# Interface energy, strain energy and point-defect exchange from critical radii

I want three parameters of an oxide-precipitate model: the interface energy $s$, the strain energy $w$ per precipitate volume, and the number of point defects exchanged per oxygen atom. My data are critical radii in silicon wafers, two annealed in an inert ambient and two under surface oxidation.

## Data

The readings below are made up for this exercise and rounded as data are. Each is the radius separating shrinking from growing precipitates at $T=$ 1373 K. $S=C_O/C_O^*$ is the oxygen supersaturation and $S_I=C_I/C_I^*$ that of the self-interstitials.

| Wafer | Ambient | $S$ | $S_I$ | $r_c$ (nm) |
|---|---|---|---|---|
| 1 | inert | 2 | 1 | 2.26 |
| 2 | inert | 4 | 1 | 0.95 |
| 3 | oxidizing | 6 | 10 | 2.45 |
| 4 | oxidizing | 8 | 10 | 1.54 |

I give the errors as standard errors, independent of one another:

- Each radius has a relative error $\rho=$ 2 %, rounding included.
- $S_I$ under oxidation has a relative error $\eta=$ 10 %, shared by wafers 3 and 4.
- $C_O^*$ has a relative error $\epsilon=$ 5 %, shared by all four wafers.

I take $T$ and the ratios of oxygen concentration between wafers as exact. For the precipitate volume per oxygen atom I use an assumed value, $v=$ 0.022 nm³. I infer the parameters from wafers 1 to 3 and hold wafer 4 back as a test.

## The model

Each oxygen atom joining the precipitate absorbs $b$ vacancies and emits $g$ self-interstitials. I treat the dissolved species as dilute and ideal, at fixed concentrations. $C_V^*$ and $C_I^*$ are the thermal-equilibrium concentrations. $C_O^*$ is the oxygen concentration in equilibrium with unstrained oxide behind a flat interface, with the point defects at $C_V^*$ and $C_I^*$. The chemical free energy released per oxygen atom is then

$$\Delta\mu=kT\ln\left[\frac{C_O}{C_O^*}\left(\frac{C_V}{C_V^*}\right)^b\left(\frac{C_I^*}{C_I}\right)^g\right].$$

A spherical precipitate of radius $r$ holds $4\pi r^3/(3v)$ oxygen atoms. With $s$, $w$, $b$ and $g$ independent of $r$, its free energy of formation is

$$G(r)=4\pi r^2 s-\frac{4\pi r^3}{3v}\,(\Delta\mu-vw).$$

Setting $dG/dr=0$ at $r>0$ gives

$$r_c=\frac{2sv}{\Delta\mu-vw},\qquad \Delta\mu>vw.$$

There $d^2G/dr^2=-8\pi s<0$, so $r_c$ is a maximum of $G$: smaller precipitates lower their free energy by shrinking, larger ones by growing.

I further assume that vacancies and self-interstitials are in recombination equilibrium, $C_VC_I=C_V^*C_I^*$. Then $C_V/C_V^*=1/S_I$, and

$$\Delta\mu=kT\,(\ln S-\beta\ln S_I),\qquad \beta=b+g.$$

This limits what I can infer. Raising $b$ and lowering $g$ by the same amount changes none of the radii, so the data determine $\beta$ but not its two parts.

## Inversion

The reciprocal radius is linear in the logarithms. With $y=1/r_c$, $x=\ln S$ and $L=\ln S_I$ under oxidation,

$$y=A\,(x-x_0-\beta\ln S_I),\qquad A=\frac{kT}{2sv},\qquad x_0=\frac{vw}{kT}.$$

For the inert wafers $\ln S_I=0$. They give the slope and the intercept:

$$A=\frac{y_2-y_1}{x_2-x_1},\qquad x_0=x_1-\frac{y_1}{A}.$$

Wafer 3 then gives the exchange number:

$$\beta=\frac{1}{L}\left(x_3-x_1-\frac{y_3-y_1}{A}\right).$$

Numerically, $A=$ 0.880 nm⁻¹ and $x_0=$ 0.190. The parameters follow from $s=kT/(2vA)$ and $w=kTx_0/v$:

- $s=$ 0.489 J/m²
- $w=$ 164 J/cm³
- $\beta=$ 0.494

Since $v$ is assumed, $s$ and $w$ are values of this model. Both scale as $1/v$, whereas $\beta$ does not contain $v$.

## How the errors carry through

I work to first order in the errors. A relative error $\rho$ in $r_c$ is an error of magnitude $\rho y$ in $y$.

**Interface energy.** $A$ depends on the difference $y_2-y_1$, and $s\propto1/A$, so

$$\frac{\sigma_s}{s}=\frac{\sigma_A}{A}=\rho\,\frac{\sqrt{y_1^2+y_2^2}}{|y_2-y_1|}.$$

This is 3.7 %.

**Strain energy.** Differentiating $x_0$, including its dependence through $A$, gives

$$\frac{\partial x_0}{\partial y_1}=-\frac{y_2}{A(y_2-y_1)},\qquad
\frac{\partial x_0}{\partial y_2}=\frac{y_1}{A(y_2-y_1)}.$$

The two radius errors therefore contribute equally. A relative error in $C_O^*$ shifts every $x$ by the same amount, leaves $A$ unchanged and passes straight into $x_0$. Together,

$$\sigma_{x_0}^2=2\rho^2\left[\frac{y_1y_2}{A(y_2-y_1)}\right]^2+\epsilon^2,\qquad \sigma_w=\frac{kT}{v}\,\sigma_{x_0}.$$

The radii contribute 0.025 to $\sigma_{x_0}$ and the solubility contributes 0.050. The solubility is the larger source, and $w$ carries a relative error of 29 %.

**Exchange number.** The derivatives are

$$\frac{\partial\beta}{\partial y_1}=\frac{y_2-y_3}{AL(y_2-y_1)},\quad
\frac{\partial\beta}{\partial y_2}=\frac{y_3-y_1}{AL(y_2-y_1)},\quad
\frac{\partial\beta}{\partial y_3}=-\frac{1}{AL}.$$

A relative error $\eta$ in $S_I$ changes $L$ by $\eta$ and hence $\beta$ by $-\beta\eta/L$. The shared error in $C_O^*$ cancels, because $\beta$ contains differences of $x$. So

$$\sigma_\beta^2=\rho^2\sum_{i=1}^{3}\left(y_i\frac{\partial\beta}{\partial y_i}\right)^2+\left(\frac{\beta\eta}{L}\right)^2.$$

The radii contribute 0.0062 and the interstitial supersaturation 0.021. To sharpen $\beta$, I should first improve $S_I$.

| Parameter | Value | Standard error |
|---|---|---|
| $s$ (J/m²) | 0.489 | 0.018 |
| $w$ (J/cm³) | 164 | 48 |
| $\beta=b+g$ | 0.494 | 0.022 |

## Test on the withheld wafer

Wafers 3 and 4 share the same $S_I$, so the model predicts

$$y_4=y_3+A(x_4-x_3).$$

This gives $r_c=$ 1.51 nm, against the reading of 1.54 nm. The difference between measured and predicted $y_4$ has the standard error

$$\sigma_d=\sqrt{\rho^2y_3^2+(x_4-x_3)^2\sigma_A^2+\rho^2y_4^2},$$

with the measured $y_4$ in the last term. The difference is 0.67 $\sigma_d$, so the reading agrees with the model within one standard error. This tests whether the slope found in the inert ambient holds under oxidation. It does not test $\beta$, which has dropped out.

## What oxidation does to wafer 1

Under oxidation $r_c$ diverges where $y=0$, at the threshold

$$\ln S_{\rm th}=x_0+\beta L=x_3-\frac{y_3}{A}.$$

I use the last form because it keeps the shared errors of $x_0$ and $\beta$ together. It gives $S_{\rm th}=$ 3.77, compared with $e^{x_0}=$ 1.21 in the inert ambient.

The ratio $S_{\rm th}/S_1$ is 1.89. The error in $C_O^*$ cancels in it, and the radii leave the relative error

$$\frac{y_3}{A}\sqrt{\rho^2+\left(\frac{\sigma_A}{A}\right)^2},$$

which is 2.0 %. Wafer 1 thus lies below the threshold by more than three standard errors. If it were oxidized at the same $T$ and $S_I$, then $\Delta\mu-vw<0$ and $dG/dr>0$ at every $r>0$. In this model precipitates of every size would lower their free energy by dissolving, including those that grow in the inert ambient.

The reciprocal critical radius $y=1/r_c$ is plotted against $S$ at $T=$ 1373 K, with $S_I=1$ for the inert line and $S_I=$ 10 for the oxidizing one; wafers 1 to 3 fix the lines, and wafer 4 is the test. Oxidation shifts the line to higher $S$ without changing its slope, so that at the supersaturation of wafer 1 it lies below zero. The negative parts only continue the linear formula: there $\Delta\mu<vw$ and no critical radius exists.

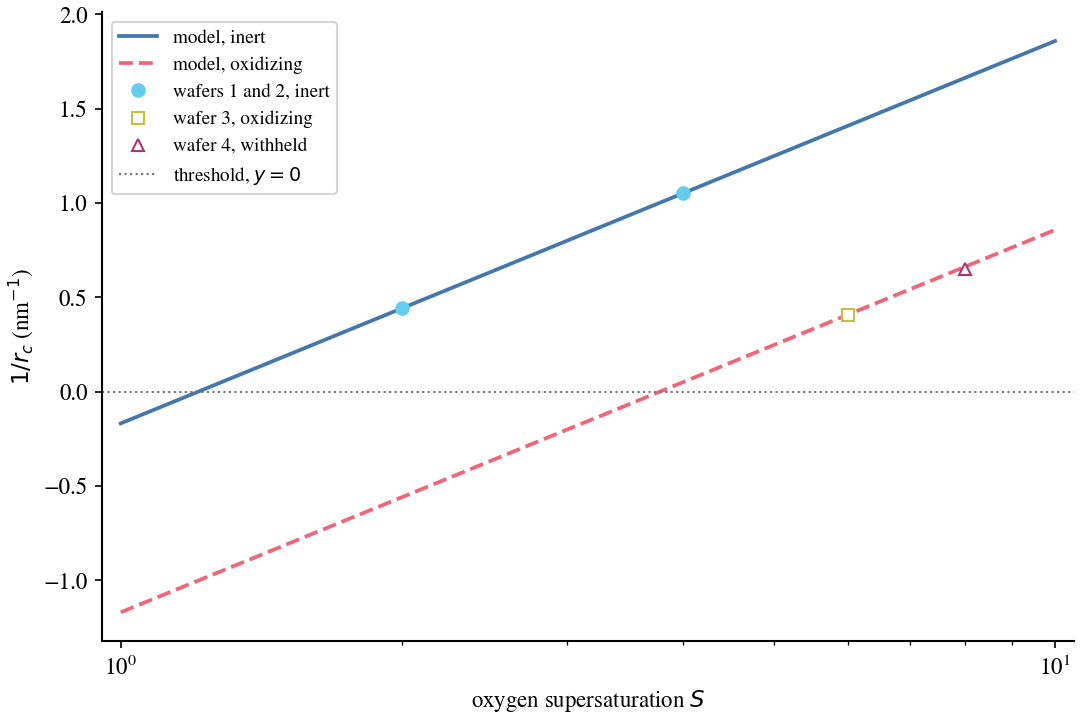

